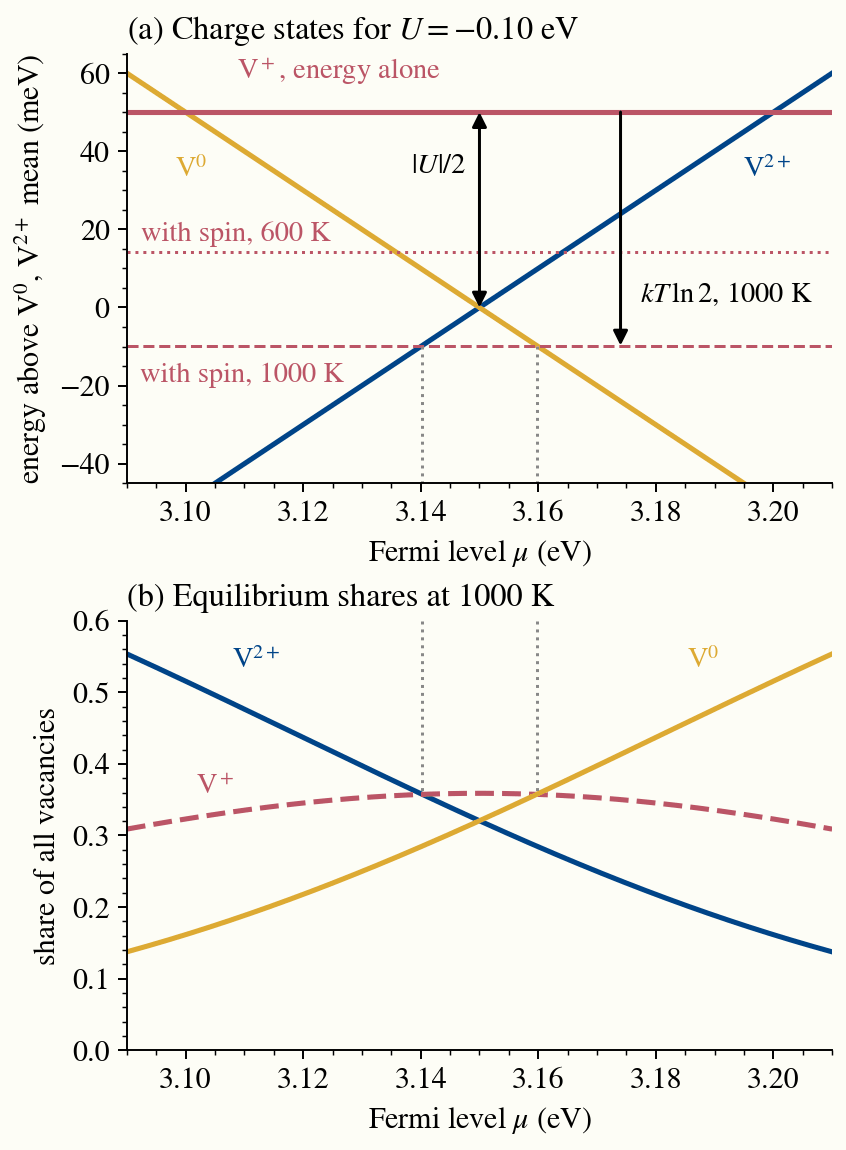

How hot must an oxide be before an oxygen vacancy's energetically unfavourable charge state can become its most common one? The figure describes a model vacancy with chosen parameters, in equilibrium, that can hold two, one or no electrons: V⁰, V⁺ or V²⁺. Its effective interaction $U$ is negative, so turning two V⁺ into one V⁰ and one V²⁺ releases the energy $|U|$.

**The solid lines give the energy cost.** Panel (a) measures each state from the mean of V⁰ and V²⁺. V⁺ is flat because its charge is the average of the other two, so the Fermi level cancels. Follow the lower of the blue and yellow lines across the panel: it always runs beneath solid V⁺. The gap is smallest where those two cross, and this is where V⁺ has its best chance.

**The broken lines add spin.** The unpaired electron of V⁺ has two spin directions, while V⁰ and V²⁺ have one spin arrangement each. At temperature $T$ this lowers the effective level of V⁺ by $kT\ln2$, where $k$ is Boltzmann's constant. Abundance follows this lowered level. V⁺ can therefore lead once its line drops below the blue–yellow crossing, at zero on the vertical axis.

Two heights locate that moment:

- 600 K, dotted: $+14\pm1$ meV
- 1000 K, dashed: $-10\pm1$ meV

The shift is proportional to $T$, so a straight-line interpolation is exact in this model:

$$T^*=600\ \text{K}+400\ \text{K}\times\frac{14}{14+10}\approx 833\ \text{K}.$$

Pushing both readings up by 1 meV gives 850 K, and pushing both down gives 817 K. Hence **$T^*\approx830\pm20$ K**. As a check, the slope is $-24/400=-0.06$ meV/K; carry it back from the dotted line to absolute zero and see which line you land on.

**Panel (b) turns levels into populations.** At $T^*$ the three states would tie at one third each, at the Fermi level of the blue–yellow crossing. The panel is drawn at 1000 K, some 170 K hotter, and the tie has opened into a range of Fermi levels, marked by the grey dotted verticals, in which V⁺ leads.

The lead is narrow, and panel (a) says how narrow. At the centre, V⁺ sits 10 meV below its rivals, while $kT$ is 86 meV, so its share should exceed each of theirs by a factor $e^{10/86}\approx1.12$. Compare the top of the dashed curve with the crossing just beneath it to test this.

The estimate assumes that spin is the only degeneracy and that the vacancy vibrates at the same frequency in all three charge states. A softer V⁺ would gain vibrational entropy too, which, at the same $U$, would bring $T^*$ down.